# Symmetries of the heat equation: a wrong prolongation and its repair

The Lie point symmetries of $u_t=u_{xx}$ turn known solutions into new ones. The Appell transformation makes a spreading Gaussian out of a constant, and the Galilean boost converts that Gaussian into the solution for a carrier packet drifting in an electric field.

**The attempt in Section 2 is wrong.** It prolongs the Galilean generator with partial derivatives where total derivatives are required, and it arrives at a packet that moves at half the drift velocity and loses carriers. On this page, equations whose labels begin with W are false. The other numbered equations are correct, and you can reuse them.

## 1. Model and conventions

### The packet

We model a germanium bar as an infinite uniform medium in which the hole density $p(z,s)$ depends on the position $z$ and the time $s$. The premises are:

- The electric field $E>0$ points along $z$ and is prescribed, uniform and constant.
- The mobility $\mu$ is an assumed constant of the model.
- The holes, of charge $q$, are nondegenerate at temperature $T$, so the Einstein relation gives the diffusion coefficient $D=\mu k_BT/q$.
- There is no generation, recombination or trapping.

Variables written as subscripts denote partial derivatives. With the drift velocity $v=\mu E$, the particle flux is $vp-Dp_z$, and the continuity equation reads

$$p_s=Dp_{zz}-vp_z. \tag{1}$$

At $s=0$ the packet is a Gaussian centred at $z=0$, with standard deviation $\sigma_0$ and $N$ holes per unit area. We introduce

$$L=\sqrt2\,\sigma_0,\qquad x=\frac zL,\qquad t=\frac{Ds}{L^2},\qquad a=\frac{vL}{2D}. \tag{2}$$

Equation (1) becomes $p_t=p_{xx}-2ap_x$, with initial value $Pe^{-x^2}$ and $P=N/(\sqrt\pi L)$. The substitution

$$p=P\,e^{ax-a^2t}\,u(x,t) \tag{3}$$

gives $p_t-p_{xx}+2ap_x=Pe^{ax-a^2t}(u_t-u_{xx})$. The drift has thus moved from the equation into the initial value:

$$u_t=u_{xx},\qquad u(x,0)=e^{-ax}\,e^{-x^2}. \tag{4}$$

At zero field, $a=0$, the solution is

$$g(x,t)=\frac{1}{\sqrt{1+4t}}\exp\left(-\frac{x^2}{1+4t}\right), \tag{5}$$

which Section 6 derives from a symmetry. To solve (4) for $a\neq0$, we look for a symmetry that multiplies the initial value of $g$ by $e^{-ax}$.

### Generators and prolongation

A point transformation is generated by a vector field

$$V=\xi\,\partial_x+\tau\,\partial_t+\phi\,\partial_u,$$

where $\xi,\tau,\phi$ are smooth functions of $x,t,u$. Its flow $(\tilde x,\tilde t,\tilde u)$, with parameter $\lambda$, starts at $(x,t,u)$ and has the velocity $(\xi,\tau,\phi)$ evaluated at the moving point. Locally and for small $\lambda$, the flow carries the graph of a function $u=f(x,t)$ into a new graph, and $V$ is a symmetry if solutions go into solutions.

The slopes and the curvature of the graph change along with it:

$$\tilde u_{\tilde x}=u_x+\lambda\phi^x+\dots,\qquad \tilde u_{\tilde t}=u_t+\lambda\phi^t+\dots,\qquad \tilde u_{\tilde x\tilde x}=u_{xx}+\lambda\phi^{xx}+\dots$$

The superscripts are labels, and finding these coefficients is called prolonging $V$. By Lie's infinitesimal criterion, $V$ is a symmetry of the heat equation if and only if

$$\phi^t-\phi^{xx}=0\quad\text{whenever}\quad u_t=u_{xx}. \tag{6}$$

In this test $x,t,u,u_x,u_{xx},u_{xt}$ are independent variables.

## 2. The wrong attempt

**Step 1: choose a trial generator.** We combine a displacement that grows linearly in time with a rescaling of $u$ that depends on position:

$$V=2t\,\partial_x-k\,xu\,\partial_u. \tag{7}$$

The constant $k\ne0$ is to be fixed by (6). The flow equations $d\tilde x/d\lambda=2\tilde t$, $d\tilde t/d\lambda=0$ and $d\tilde u/d\lambda=-k\tilde x\tilde u$ integrate to

$$\tilde x=x+2\lambda t,\qquad \tilde t=t,\qquad \tilde u=u\,e^{-k(\lambda x+\lambda^2t)}. \tag{8}$$

Eliminating $x$ and dropping the tildes, we find that a function $f$ goes into

$$u(x,t)=e^{-k\lambda x+k\lambda^2t}\,f(x-2\lambda t,\,t). \tag{9}$$

**Step 2: match the initial value.** With $f=g$, equation (9) has the initial value required by (4) when $\lambda=a/k$. Substitution in (3) gives a candidate packet for each $k$:

$$p^{(k)}=P\,e^{-(1-1/k)a^2t}\,g\!\left(x-\frac{2at}{k},\,t\right). \tag{10}$$

**Step 3: read off the change of slope.** At fixed $t$, equation (8) has $d\tilde x=dx$, so $\tilde u_{\tilde x}=(u_x-k\lambda u)\,e^{-k(\lambda x+\lambda^2t)}$. Its term of first order in $\lambda$ gives

$$\phi^x=-ku-kxu_x. \tag{11}$$

**Step 4: prolong further (wrong).** The attempt obtains each remaining coefficient by differentiating the one before it and subtracting a term for the displacement $\xi=2t$. Since $x,t,u,u_x$ are independent variables in (6), it holds $u$ and $u_x$ fixed while differentiating $\phi=-kxu$ and (11):

$$\phi^t=\partial_t\phi-u_x\,\partial_t\xi=-2u_x,\qquad \phi^{xx}=\partial_x\phi^x-u_{xx}\,\partial_x\xi=-ku_x. \tag{W1}$$

**Step 5: apply the criterion (wrong result).** With these coefficients, (6) reads $(k-2)u_x=0$. The attempt concludes that $k=2$ and that the Galilean generator is

$$V=2t\,\partial_x-2xu\,\partial_u. \tag{W2}$$

Equation (10) then gives $Pe^{-a^2t/2}g(x-at,t)$. We return to physical variables with $a^2t=v^2s/(4D)$ and $Lat=vs/2$, and we write $\sigma^2=\sigma_0^2+2Ds$. The wrong answer is

$$p^{\rm wrong}=\frac{N}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{v^2s}{8D}\right)\exp\left[-\frac{(z-vs/2)^2}{2\sigma^2}\right]. \tag{W3}$$

## 3. The symptom: holes disappear

Formula (W3) is positive, has the prescribed initial value and reduces to the field-free packet at $v=0$. Every member of the family (10) has these three properties, so they cannot test the value of $k$.

The moments of (1) do test it. For a solution that decays, together with $p_z$, faster than any power of $z$, integration by parts over the whole line gives

$$\frac{d}{ds}\int p\,dz=0,\qquad \frac{d}{ds}\int z\,p\,dz=v\int p\,dz. \tag{12}$$

The number of holes per unit area therefore stays at $N$, and the centre of the packet lies at $vs$. In (W3) the number is $Ne^{-v^2s/(8D)}$ and the centre lies at $vs/2$. **Holes vanish from a model that has no sink**, at a rate set by the field. Differentiation shows that (W3) solves

$$p_s=Dp_{zz}-\frac v2\,p_z-\frac{v^2}{8D}\,p,$$

which differs from (1) by a halved drift velocity and a loss term.

To trace the failure, insert the finite transformation (9) into the heat equation, a check that needs no prolongation. If $f_t=f_{xx}$, then

$$u_t-u_{xx}=(k-1)\,e^{-k\lambda x+k\lambda^2t}\left(2\lambda f_x-k\lambda^2f\right), \tag{13}$$

with $f$ and $f_x$ evaluated at $(x-2\lambda t,t)$. For $f=g$ and $\lambda\neq0$ the last bracket does not vanish identically. The transformed function is then a solution for $k=1$ and for no other $k$, so the fault lies in the steps that selected $k=2$.

## 4. The faulty line

The faulty line is (W1). The variables $x,t,u,u_x$ are independent when we compare coefficients in (6). The prolongation, however, describes what happens to a graph, and along a graph $u$ and $u_x$ change when $x$ or $t$ changes.

To derive the correct rule, start from $du=u_x\,dx+u_t\,dt$ on the original graph and from the same relation with tildes on the transformed one. Insert $\tilde x=x+\lambda\xi$, $\tilde t=t+\lambda\tau$ and $\tilde u=u+\lambda\phi$. The terms of first order in $\lambda$ give

$$d\phi=\phi^x\,dx+\phi^t\,dt+u_x\,d\xi+u_t\,d\tau.$$

All these differentials are taken along the graph. By the chain rule, a function $F(x,t,u,u_x,u_t)$ has there the differential $dF=\mathcal D_xF\,dx+\mathcal D_tF\,dt$, with the **total derivatives**

$$\begin{aligned}\mathcal D_x&=\partial_x+u_x\partial_u+u_{xx}\partial_{u_x}+u_{xt}\partial_{u_t},\\ \mathcal D_t&=\partial_t+u_t\partial_u+u_{xt}\partial_{u_x}+u_{tt}\partial_{u_t}.\end{aligned} \tag{14}$$

Comparing the coefficients of $dx$ and $dt$ gives $\phi^x$ and $\phi^t$. The same argument applied to $du_x=u_{xx}\,dx+u_{xt}\,dt$ gives $\phi^{xx}$:

$$\begin{aligned}\phi^x&=\mathcal D_x\phi-u_x\mathcal D_x\xi-u_t\mathcal D_x\tau,\\ \phi^t&=\mathcal D_t\phi-u_x\mathcal D_t\xi-u_t\mathcal D_t\tau,\\ \phi^{xx}&=\mathcal D_x\phi^x-u_{xx}\mathcal D_x\xi-u_{xt}\mathcal D_x\tau.\end{aligned} \tag{15}$$

For the trial generator (7), the first line reproduces (11), and the other two replace (W1) by

$$\phi^t=-2u_x-kxu_t,\qquad \phi^{xx}=-2ku_x-kxu_{xx}. \tag{16}$$

Line (W1) dropped three terms. Two of them, $-kxu_t$ and $-kxu_{xx}$, cancel in (6) on solutions, so their absence leaves no trace. The third is the term $-ku_x$ that comes from differentiating $-ku$ in (11). It supplies half of the cross term in $(xu)_{xx}=2u_x+xu_{xx}$, and its loss doubles $k$. With (16), the criterion becomes $2(k-1)u_x=0$, so $k=1$, in agreement with (13).

If partial derivatives are used for $\phi^x$ as well, they give $-ku$ for $\phi^x$ and zero for $\phi^{xx}$. The criterion then demands $-2u_x=0$ whatever $k$ is, and the boost is missed altogether.

## 5. The mended derivation

We now let $\xi,\tau,\phi$ be arbitrary, so that the calculation yields all the infinitesimal point symmetries. Expanding (15) gives

$$\begin{aligned}\phi^t={}&\phi_t-\xi_tu_x+(\phi_u-\tau_t)u_t-\xi_uu_xu_t-\tau_uu_t^2,\\ \phi^{xx}={}&\phi_{xx}+(2\phi_{xu}-\xi_{xx})u_x-\tau_{xx}u_t+(\phi_{uu}-2\xi_{xu})u_x^2\\ &-2\tau_{xu}u_xu_t-\xi_{uu}u_x^3-\tau_{uu}u_x^2u_t+(\phi_u-2\xi_x)u_{xx}\\ &-3\xi_uu_xu_{xx}-\tau_uu_tu_{xx}-2(\tau_x+\tau_uu_x)u_{xt}.\end{aligned} \tag{17}$$

After we set $u_t=u_{xx}$, the difference $\phi^t-\phi^{xx}$ is a polynomial in the independent variables $u_x,u_{xx},u_{xt}$. Each of its coefficients must vanish, and we take them in this order:

1. The coefficients of $u_{xt}$ and $u_xu_{xt}$ give $\tau_x=\tau_u=0$, so $\tau=\tau(t)$.
2. The coefficient of $u_xu_{xx}$ is then $2\xi_u$, so $\xi=\xi(x,t)$.
3. The coefficient of $u_x^2$ is then $-\phi_{uu}$, so $\phi=\beta(x,t)\,u+h(x,t)$.

What remains of (6) is

$$(2\xi_x-\tau_t)\,u_{xx}+(\xi_{xx}-\xi_t-2\beta_x)\,u_x+(\beta_t-\beta_{xx})\,u+(h_t-h_{xx})=0. \tag{18}$$

The four brackets vanish separately. With primes for derivatives in $t$, the first two give

$$\xi=\tfrac12\tau'x+b(t),\qquad \beta=-\tfrac18\tau''x^2-\tfrac12b'x+c(t).$$

The third bracket is now a polynomial in $x$, and its three coefficients give $\tau'''=0$, $b''=0$ and $c'=-\tau''/4$. These equations leave six constants:

$$\begin{aligned}\xi&=c_1+c_4x+2c_5t+4c_6xt,\\ \tau&=c_2+2c_4t+4c_6t^2,\\ \phi&=\left[c_3-c_5x-c_6(x^2+2t)\right]u+h(x,t).\end{aligned} \tag{19}$$

The fourth bracket says that $h$ is any solution of the heat equation. Taking one constant at a time, and then $h$, we obtain the generators:

| Generator | Meaning | Image of a solution $f$ |
|---|---|---|
| $V_1=\partial_x$ | shift in space | $f(x-\lambda,t)$ |
| $V_2=\partial_t$ | shift in time | $f(x,t-\lambda)$ |
| $V_3=u\,\partial_u$ | change of amplitude | $e^\lambda f(x,t)$ |
| $V_4=x\,\partial_x+2t\,\partial_t$ | diffusive scaling | $f(e^{-\lambda}x,e^{-2\lambda}t)$ |
| $V_5=2t\,\partial_x-xu\,\partial_u$ | Galilean boost | equation (23) |
| $V_6=4tx\,\partial_x+4t^2\partial_t-(x^2+2t)u\,\partial_u$ | Appell transformation | equation (21) |
| $V_h=h\,\partial_u$ | superposition | $f+\lambda h$ |

The method of Section 2 would also have rejected $V_6$. Its correct slope coefficient is $\phi^x=-2xu-(x^2+6t)u_x$. Partial derivatives in the last two lines of (15) then leave $-2xu_x-4tu_{xx}$ on the left of (6), whereas total derivatives leave zero.

## 6. From a constant to the drifting packet

### The Appell transformation

The flow of $V_6$ obeys

$$\frac{d\tilde t}{d\lambda}=4\tilde t^{\,2},\qquad \frac{d\tilde x}{d\lambda}=4\tilde t\tilde x,\qquad \frac{d\tilde u}{d\lambda}=-(\tilde x^2+2\tilde t)\,\tilde u.$$

Integrating these equations in turn, for $1-4\lambda t>0$, gives

$$\tilde t=\frac{t}{1-4\lambda t},\qquad \tilde x=\frac{x}{1-4\lambda t},\qquad \tilde u=u\sqrt{1-4\lambda t}\,\exp\left(-\frac{\lambda x^2}{1-4\lambda t}\right). \tag{20}$$

The identity $(1-4\lambda t)(1+4\lambda\tilde t)=1$ lets us express $x$ and $t$ through the new variables. After dropping the tildes, we find that a solution $f$ goes into the solution

$$u(x,t)=\frac{1}{\sqrt{1+4\lambda t}}\exp\left(-\frac{\lambda x^2}{1+4\lambda t}\right)f\!\left(\frac{x}{1+4\lambda t},\frac{t}{1+4\lambda t}\right). \tag{21}$$

This holds where $1+4\lambda t>0$ and the arguments lie in the domain of $f$. For $f=1$ and $\lambda>0$ it becomes

$$u=\sqrt{\frac\pi\lambda}\;G\!\left(x,\,t+\frac1{4\lambda}\right),\qquad G(x,t)=\frac{e^{-x^2/(4t)}}{\sqrt{4\pi t}}. \tag{22}$$

A time shift and a change of amplitude thus complete the passage from the constant solution to $G$. For $t>0$ the function $G$ is positive, with unit integral and variance $2t$, so it tends to $\delta(x)$ as $t\to0^+$. It is the heat kernel, the Green's function of the initial-value problem. The choice $f=1$, $\lambda=1$ in (21) gives the field-free packet (5).

Applying (21) with $\lambda=1/4$ to $f(x,t-1)$, replacing $t$ by $t-1$ and dividing by $\sqrt{4\pi}$ gives the Appell transformation in its parameter-free form. It sends a solution $f$ defined at negative times to $G(x,t)\,f(x/t,-1/t)$ for $t>0$.

### The Galilean boost

The flow of $V_5$ is (8) with $k=1$, so a solution $f$ goes into

$$u(x,t)=e^{-\lambda x+\lambda^2t}\,f(x-2\lambda t,\,t). \tag{23}$$

Taking $f=g$ and $\lambda=a$ solves (4). The exponential in (23) cancels the one in (3), which leaves $p=P\,g(x-2at,t)$. In physical variables the mended result is

$$p=\frac{N}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(z-vs)^2}{2\sigma^2}\right],\qquad \sigma^2=\sigma_0^2+2Ds. \tag{24}$$

This packet contains $N$ holes per unit area and is centred at $vs$, as (12) requires.

For an independent check, complete the square in (4): the initial value is $e^{a^2/4}e^{-(x+a/2)^2}$. A shift in space and a change of amplitude then give the solution $e^{a^2/4}g(x+a/2,t)$. Both this expression and the boosted one equal $(1+4t)^{-1/2}\exp[(a^2t-ax-x^2)/(1+4t)]$. This function is bounded for $t\ge0$, so by the uniqueness theorem for the heat equation it is the unique bounded solution of (4).

## 7. Size of the error in the model bar

We take $T=$ 300 K, $E=$ 50 V/cm, $\sigma_0=$ 10 µm and $N=$ 10⁶ cm⁻². The assumed hole mobility is 2000 cm²/(V s). The transport figures below rest on this assumption and on the premises of Section 1, so they describe the model and are not measured properties of germanium.

The prescribed field leaves out the field of the packet's own charge, which Gauss's law bounds by $qN/(2\varepsilon_r\varepsilon_0)$. With the compiled static dielectric constant of germanium, $\varepsilon_r=$ 16.2 (Ioffe Institute), the bound is 0.056 V/cm, or 0.11 % of the applied field.

The inputs give $D=$ 51.7 cm²/s, $v=$ 1000 m/s and $a=$ 1.37. The wrong packet (W3) and the mended packet (24) have the same width. They differ in position by $vs/2$, and their ratios in number and in density at the true centre are

$$\frac{N^{\rm wrong}}{N}=e^{-s/s_*},\qquad \left.\frac{p^{\rm wrong}}{p}\right|_{z=vs}=\exp\left(-\frac{s}{s_*}-\frac{v^2s^2}{8\sigma^2}\right),\qquad s_*=\frac{8D}{v^2}. \tag{25}$$

The spurious lifetime is $s_*=$ 41.4 ns. Equations (W3), (24) and (25) give the following values.

| Time $s$ | 20 ns | 50 ns | 100 ns |
|---|---|---|---|
| Centre, mended (µm) | 20 | 50 | 100 |
| Centre, wrong (µm) | 10 | 25 | 50 |
| Width $\sigma$, both (µm) | 17.5 | 24.8 | 33.7 |
| $N^{\rm wrong}/N$ | 0.617 | 0.299 | 0.0891 |
| $p^{\rm wrong}/p$ at $z=vs$ | 0.524 | 0.180 | 0.0296 |

At 100 ns the wrong packet trails the true one by 1.48 standard deviations and retains less than a tenth of the holes. It underestimates the density at the true centre by a factor of 33.8.

The plot below shows the mended packet (24) and the wrong packet (W3) along the model bar at $s=$ 20 ns and 100 ns, for $E=$ 50 V/cm and the assumed mobility. The mended packet drifts and spreads while the area under it stays at $N$. The wrong packet spreads equally but travels half as far, and its area falls to 0.617$\,N$ at the earlier time and 0.0891$\,N$ at the later one.

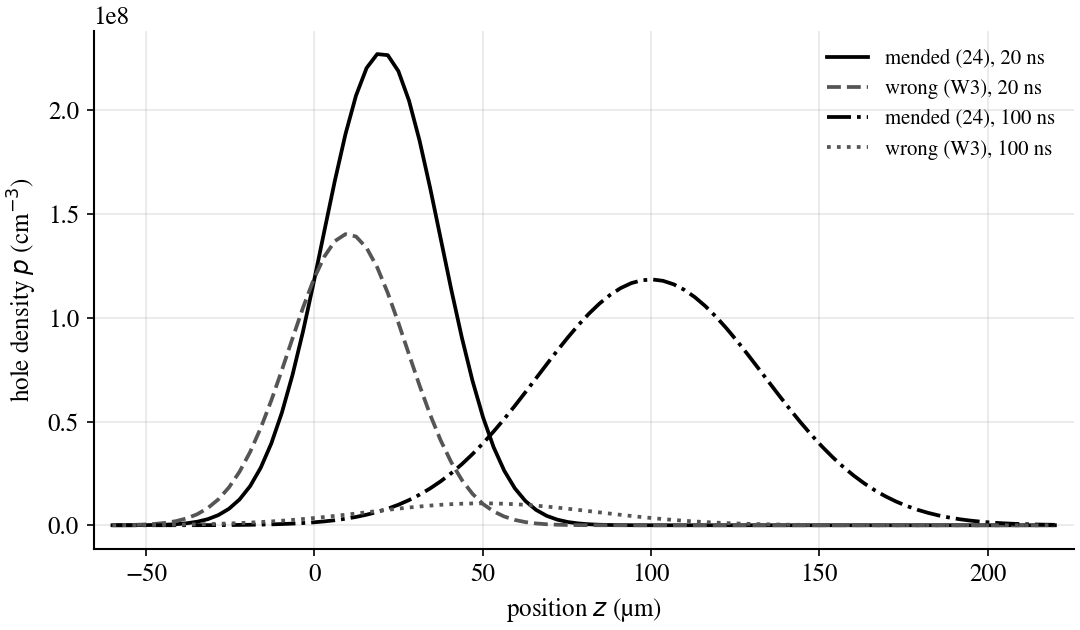

The Einstein relation lets us express the loss through the potential drop $U=Evs$ over the true drift distance:

$$\frac{s}{s_*}=\frac{qU}{8k_BT}.$$

At a given drift distance, field and temperature, the fraction of holes lost is therefore independent of the assumed mobility. Half of them are gone at $U=8(k_BT/q)\ln2=$ 0.143 V, and the last column of the table corresponds to $U=$ 0.500 V.

The error also carries over into a mobility fitted with (W3). Matching its centre $\mu_{\rm fit}Es/2$ to the true centre $\mu Es$ returns $\mu_{\rm fit}=2\mu=$ 4000 cm²/(V s), while matching the width returns the true $D$. The fitted ratio $D/\mu_{\rm fit}$ is then 12.9 mV, half of the value $k_BT/q=$ 25.9 mV that the Einstein relation requires and that a fit with (24) returns.